# Dissociative attachment of an electron slowing down in a resist

In dissociative electron attachment (DEA) an acceptor captures a free electron, and the negative ion so formed breaks apart. For a chlorinated polymer resist we take the acceptor to be a carbon–chlorine group and the reaction to be

$$e^- + \mathrm{RCl} \;\longrightarrow\; (\mathrm{RCl})^{-*} \;\longrightarrow\; \mathrm{R}^{\bullet} + \mathrm{Cl}^- ,$$

where R is the rest of the polymer and the asterisk marks the temporary ion. Each event removes one electron and breaks one bond. Let the cross section of this reaction have a resonance, that is, a peak as a function of electron energy. An electron released by EUV exposure at a higher energy passes through the resonance as it slows down. We derive the probability $P$ that it attaches on the way.

## 1. Conventions and premises

The following quantities describe the electron and the resist.

- $E$ is the kinetic energy of the electron inside the resist.
- $s$ is the path length, measured from the starting point along the trajectory with all its turns.
- $n$ is the number of acceptors per volume. In a polymer it counts the acceptor groups.
- $\sigma_{\mathrm{DEA}}(E)$, written $\sigma(E)$ for short, is the cross section per acceptor for the complete reaction, capture followed by dissociation. A capture that ends in re-emission of the electron counts as a scattering event.
- $S(E)$ is the stopping power, the energy loss per path length of an electron that has not attached. It includes the losses in all scattering events and excludes the energy handed over in the DEA event itself.

The derivation rests on four premises.

1. **Independent encounters.** The acceptors are distributed at random with a uniform density $n$ that stays constant while the electron slows down. The chance of attachment in a path element is independent of the path already travelled.
2. **Continuous loss.** The energy falls smoothly, without fluctuations and without gains from the medium, according to $dE/ds=-S(E)$. In the energy range considered, $S$ is continuous and positive and $\sigma$ is continuous.
3. **Homogeneous medium.** The resist is unbounded and free of electric fields. Neither $\sigma$ nor $S$ depends on position or direction, and no process other than DEA removes the electron.
4. **A fixed energy window.** The electron starts at $E_0$ and is followed down to a cut-off $E_c<E_0$. The cut-off lies above the thermal energy $k_BT$, where $k_B$ is Boltzmann's constant and $T$ the temperature. An electron that reaches $E_c$ counts as a survivor, so $P$ is the probability of attachment between $E_0$ and $E_c$.

## 2. Survival along the path

Let $Q$ be the probability that the electron is still free after a path $s$. By premise 2, all electrons that start at $E_0$ and are still free at $s$ have the same energy $E(s)$, and therefore the same cross section.

In a further path element $ds$ the cross section sweeps out a volume $\sigma\,ds$. By premise 1 this volume contains an acceptor with probability $n\sigma\,ds$, to first order in $ds$. To be free at $s+ds$, the electron must be free at $s$ and must then cross the element without attaching. The second probability does not depend on the earlier path, so the two multiply:

$$Q(s+ds)=Q(s)\,\bigl[1-n\,\sigma(E(s))\,ds\bigr].$$

Subtracting $Q(s)$, dividing by $ds$ and letting $ds\to0$ gives

$$\frac{dQ}{ds}=-n\,\sigma(E(s))\,Q . \tag{1}$$

Division by $Q$ turns the left side into $d\ln Q/ds$. The electron is free at the start, so $Q=1$ at $s=0$, and integration gives

$$Q(s)=\exp\left[-n\int_0^s \sigma(E(s'))\,ds'\right]. \tag{2}$$

The shape of the trajectory does not enter. By premise 3, a deflection changes neither the cross section nor the relation between energy and path length.

## 3. From path length to energy

The cross section is a function of energy, so we make energy the integration variable. Because $S>0$, the energy decreases strictly along the path, and each energy in the window belongs to one path length. Premise 2 gives $ds=-dE/S(E)$. The path travelled when the energy has fallen to $E$ is therefore

$$s(E)=\int_E^{E_0}\frac{dE'}{S(E')} . \tag{3}$$

A survivor covers the total path $L=s(E_c)$. This length is finite, because a continuous positive $S$ has a positive minimum on the closed window.

Now substitute in Eq. (2). The limit $s'=0$ becomes $E'=E_0$, and the limit $s'=s$ becomes $E'=E$. The minus sign in $ds'=-dE'/S$ is absorbed by exchanging the limits:

$$\int_0^s\sigma\,ds'=-\int_{E_0}^{E}\frac{\sigma(E')}{S(E')}\,dE'=\int_E^{E_0}\frac{\sigma(E')}{S(E')}\,dE' .$$

From here on we regard $Q$ as a function of the energy reached:

$$Q(E)=\exp\left[-\int_E^{E_0}g(E')\,dE'\right],\qquad g(E)=\frac{n\,\sigma(E)}{S(E)} . \tag{4}$$

The function $g$ is the attachment probability per unit of energy lost, for an electron that is still free. It is also the ratio of two rates in time. An electron of speed $v$ attaches at the rate $n\sigma v$ and loses energy at the rate $Sv$, and the speed cancels in the quotient.

## 4. The attachment probability

By premise 3 the electron either attaches or reaches the cut-off. Hence $P=1-Q(E_c)$, which is

$$\boxed{\;P=1-e^{-\tau},\qquad \tau=n\int_{E_c}^{E_0}\frac{\sigma_{\mathrm{DEA}}(E)}{S(E)}\,dE\;} \tag{5}$$

This result holds under premises 1 to 4. We call $\tau$ the attachment depth. It is dimensionless, since $n\sigma$ is an inverse length and $dE/S$ is a length. Three consequences follow.

**Starting energy.** If $\sigma$ vanishes above some energy $E_1$, that part of the window adds nothing to $\tau$. All electrons with $E_0\ge E_1$ then have the same attachment probability, although their path lengths differ.

**Acceptor density at fixed stopping power.** If $S$ does not depend on $n$, then $\tau$ is proportional to $n$. Multiplying the density by a factor $m$ changes the survival probability from $1-P$ to $(1-P)^m$. Taylor's theorem gives $\tau-\tau^2/2\le P\le\tau$, so the linear estimate $P\approx\tau$ is too high by at most $\tau^2/2$.

**Acceptors that also slow the electron.** Suppose instead that $S=S_h+n\varepsilon$. Here $S_h(E)>0$ is the fixed stopping power of the host, and $\varepsilon(E)>0$ is the contribution per acceptor, an energy times an area. Then

$$\tau=\int_{E_c}^{E_0}\frac{\sigma}{\varepsilon+S_h/n}\,dE\;<\;\tau_\infty=\int_{E_c}^{E_0}\frac{\sigma}{\varepsilon}\,dE .$$

The depth rises with $n$ toward $\tau_\infty$. In this case $P$ stays below $1-e^{-\tau_\infty}$ at any loading.

## 5. Where the attachments occur

To attach in an interval $dE$ at energy $E$, the electron must first survive down to $E$ and then attach within the interval. The probability density is the product

$$f(E)=g(E)\,Q(E)=\frac{dQ}{dE}, \tag{6}$$

where the last equality follows by differentiating Eq. (4) with respect to its lower limit. Integration over the window gives $Q(E_0)-Q(E_c)=P$, in agreement with Eq. (5).

The distribution among the electrons that do attach is thus $f/P$. Their mean energy at attachment and their mean path before attachment are

$$E_{\mathrm{att}}=\frac1P\int_{E_c}^{E_0}E\,f(E)\,dE,\qquad s_{\mathrm{att}}=\frac1P\int_{E_c}^{E_0}s(E)\,f(E)\,dE . \tag{7}$$

The factor $Q$ increases with $E$, so it shifts $f$ toward higher energy relative to $g$. Electrons removed on the upper side of the resonance are missing on the lower side.

A straight line between two points is no longer than any other path between them. The length $s_{\mathrm{att}}$ is therefore an upper bound on the mean distance between the starting point of the electron and the bond it breaks. 

## 6. The role of the resonance area

Define the area, the centroid and the variance of the resonance within the window:

$$A=\int_{E_c}^{E_0}\sigma\,dE,\qquad \bar E=\frac1A\int_{E_c}^{E_0}E\,\sigma\,dE,\qquad V=\frac1A\int_{E_c}^{E_0}(E-\bar E)^2\sigma\,dE . \tag{8}$$

Write $u(E)=1/S(E)$ for the path length per unit of energy lost, and take $u$ to have a continuous second derivative. Taylor's theorem about the centroid reads

$$u(E)=u(\bar E)+u'(\bar E)\,(E-\bar E)+\tfrac12u''(\xi)\,(E-\bar E)^2 ,$$

with $\xi$ between $E$ and $\bar E$. Multiply by $n\sigma$ and integrate over the window. The first term gives $nA/S(\bar E)$. The second vanishes by the definition of $\bar E$. The third is bounded by using the largest value of $|u''|$ in the window:

$$\left|\,\tau-\frac{nA}{S(\bar E)}\,\right|\le\tfrac12\,nAV\max|u''| . \tag{9}$$

If $1/S$ is linear in energy, the right side is zero and $\tau=nA/S(\bar E)$. Resonances with equal area and centroid then give the same probability, whatever their shapes. For a curved $1/S$ the same value is approached as the resonance narrows at fixed area.

With $\sigma_0$ the peak cross section, this value is a ratio of two lengths:

$$\frac{nA}{S(\bar E)}=\frac{\ell}{\lambda},\qquad \ell=\frac{A}{\sigma_0\,S(\bar E)},\qquad \lambda=\frac{1}{n\sigma_0} . \tag{10}$$

Here $\ell$ is the path needed to lose the equivalent width $A/\sigma_0$ of the resonance at the stopping power $S(\bar E)$. The length $\lambda$ is the mean free path for attachment at the peak.

## 7. Continuous loss as the limit of small steps

To find how small individual losses must be for Eq. (5) to apply, replace premise 2 by a ladder of $N$ equal losses $w=(E_0-E_c)/N$. The electron occupies the energies $E_k=E_0-kw$ in turn, for $k=0,\dots,N-1$, and the last loss brings it to $E_c$. On rung $k$, let losses occur at random with probability $\mu_k=S(E_k)/w$ per path length. The mean loss per path length is then still $S(E_k)$.

Attachment competes with the loss, with probability $\nu_k=n\sigma(E_k)$ per path length. By the argument of Section 2, neither event has occurred after a path $y$ on this rung with probability $e^{-(\mu_k+\nu_k)y}$. The probability that the loss comes first is

$$\int_0^\infty \mu_k\,e^{-(\mu_k+\nu_k)y}\,dy=\frac{\mu_k}{\mu_k+\nu_k}=\frac{1}{1+w\,g_k},$$

where $g_k=g(E_k)$. A survivor must pass every rung, so these factors multiply. Writing the product as the exponential of a sum gives

$$P_w=1-e^{-\tau_w},\qquad \tau_w=\sum_{k=0}^{N-1}\ln(1+w\,g_k). \tag{11}$$

For $t\ge0$ we have $1-t\le 1/(1+t)\le1$. Integrating from $0$ to $z$ yields $z-z^2/2\le\ln(1+z)\le z$. Apply this to each term with $z=wg_k$, and use $g_k^2\le g_{\max}\,g_k$, where $g_{\max}$ is the largest value of $g$ in the window:

$$R_w\left(1-\tfrac12\,w\,g_{\max}\right)\le\tau_w\le R_w,\qquad R_w=\sum_{k=0}^{N-1}w\,g_k . \tag{12}$$

The sum $R_w$ is a Riemann sum for $\tau$. As $w\to0$ both bounds tend to $\tau$, and Eq. (5) is recovered.

Two conditions together are therefore sufficient for the ladder to be described by the continuous result. The step must resolve the resonance, so that $R_w$ is close to $\tau$. Attachment must also be unlikely on each single rung, $wg_{\max}\ll1$. Neither condition requires the total probability $P$ to be small.

## 8. Numerical illustration: a model chlorinated resist

Consider a model resist whose carbon–chlorine groups have one resonance near zero energy but above the thermal range. Within the window we assume a Gaussian cross section and a stopping power inversely proportional to energy:

$$\sigma(E)=\sigma_0\exp\left[-\frac{(E-E_r)^2}{2\Delta^2}\right],\qquad S(E)=S_r\,\frac{E_r}{E} . \tag{13}$$

All parameters in the table are assumed, so the results are those of the model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Density of acceptor groups | $n$ | 5 nm⁻³ |
| Peak cross section | $\sigma_0$ | 0.02 nm² |
| Resonance energy | $E_r$ | 0.5 eV |
| Gaussian width | $\Delta$ | 0.1 eV |
| Stopping power at $E_r$ | $S_r$ | 0.05 eV/nm |
| Cut-off energy | $E_c$ | 0.15 eV |

The electron starts at $E_0$ = 1 eV in a resist at 300 K, where $k_BT$ = 25.9 meV. The cut-off lies at 5.8 times the thermal energy, as premise 4 requires, and the resonance at 19 times.

**Closed form.** Introduce the dimensionless quantities

$$x=\frac{E-E_r}{\Delta},\qquad \delta=\frac{\Delta}{E_r},\qquad \kappa=\frac{n\sigma_0\Delta}{S_r} .$$

Since $E/E_r=1+\delta x$ and $dE=\Delta\,dx$, the integrand of Eq. (4) becomes

$$g\,dE=\kappa\,(1+\delta x)\,e^{-x^2/2}\,dx=\kappa\,dG,\qquad G(x)=\sqrt{\frac{\pi}{2}}\;\mathrm{erf}\left(\frac{x}{\sqrt2}\right)-\delta\,e^{-x^2/2},$$

where erf is the error function. With $x_0$ and $x_c$ the values of $x$ at $E_0$ and $E_c$, Eqs. (3) to (5) give

$$s(E)=\frac{E_0^2-E^2}{2S_rE_r},\qquad Q=e^{-\kappa[G(x_0)-G(x)]},\qquad \tau=\kappa\,[G(x_0)-G(x_c)] . \tag{14}$$

**Attachment probability.** The parameters give $\delta$ = 0.200, $\kappa$ = 0.200, $x_0$ = 5 and $x_c$ = −3.50. The attachment depth is $\tau$ = 0.501, and the attachment probability is $P$ = 0.394. Doubling the acceptor density at the same stopping power raises it to 0.633.

In this model $1/S$ is linear in $E$, so Eq. (10) must give the same depth. The resonance has the area $A$ = 0.00501 eV nm² and the centroid $\bar E$ = 0.500 eV. The path through it is $\ell$ = 5.01 nm, and the attachment mean free path at the peak is $\lambda$ = 10 nm. Their ratio is 0.501, equal to $\tau$.

**Progress along the path.** Equation (14) shows how the probability builds up.

| Point | $E$ (eV) | Path $s$ (nm) | Attached so far, $1-Q$ |
|---|---|---|---|
| $E_0$ | 1.00 | 0 | 0 |
| $E_r+2\Delta$ | 0.70 | 10.20 | 0.017 |
| $E_r+\Delta$ | 0.60 | 12.80 | 0.099 |
| $E_r$ | 0.50 | 15.00 | 0.252 |
| $E_r-\Delta$ | 0.40 | 16.80 | 0.360 |
| $E_r-2\Delta$ | 0.30 | 18.20 | 0.391 |
| $E_c$ | 0.15 | 19.55 | 0.394 |

A fraction 0.66 of all attachments occurs within $\Delta$ of the peak, along 4.0 nm of path. The mean energy weighted by $g$ is 0.520 eV, above $E_r$ because the model electron travels farther per unit of energy lost on the upper side. The survival factor raises the mean further, to $E_{\mathrm{att}}$ = 0.534 eV. The mean path before attachment, which bounds the mean distance to the broken bond, is $s_{\mathrm{att}}$ = 14.1 nm.

**Finite losses.** Now assume that the same window is crossed in $N$ = 17 steps, so that $w$ = 50 meV. Setting $dg/dx=0$ gives $\delta x^2+x-\delta=0$, whose positive root locates the maximum of $g$. There $wg_{\max}$ = 0.102. With $R_w$ = 0.501, Eq. (12) confines $\tau_w$ between 0.476 and 0.501, and the sum in Eq. (11) gives $\tau_w$ = 0.484. The attachment probability of the model is thus $P_w$ = 0.384 with these finite losses, lower by 0.010 than the value $P$ = 0.394 for continuous slowing down.

How does the attachment probability grow with the density of acceptors? The plot shows $P$, the ladder result $P_w$ for $w$ = 50 meV and the linear estimate $\tau$ against $n$, with the cross section, the stopping power and the energy window held fixed. All three agree at low density, but $P$ then bends away from the straight line, which is already too high by 0.11 at $n$ = 5 nm⁻³, while $P_w$ stays only slightly below $P$ over the whole range shown.

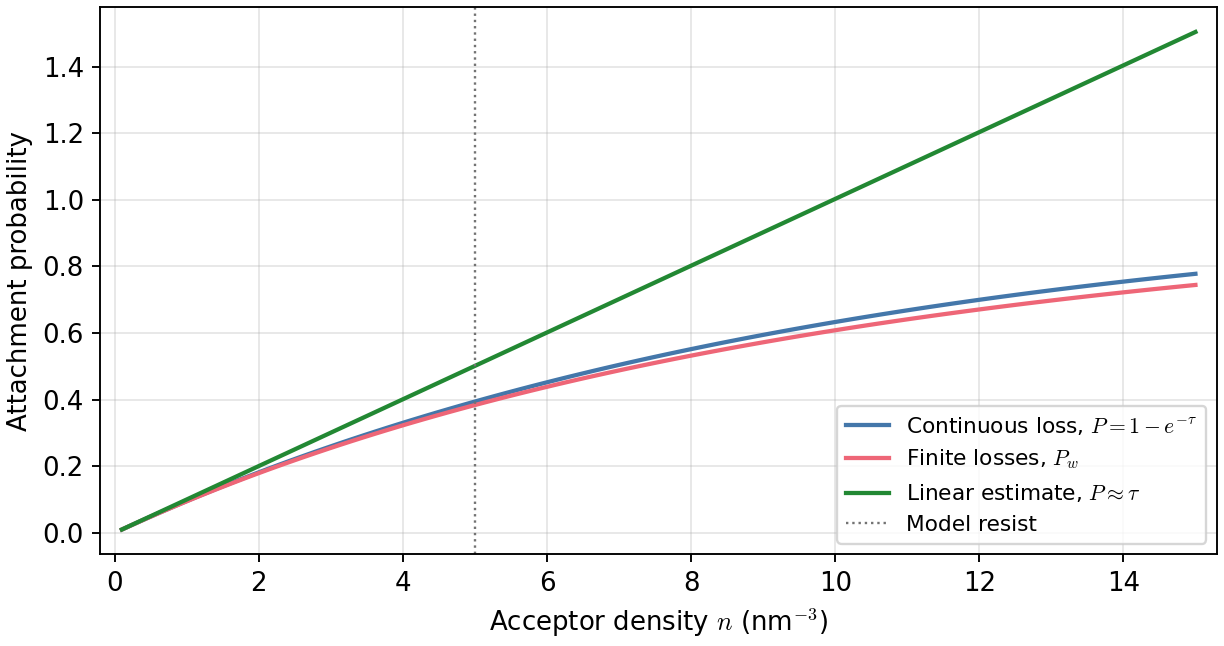

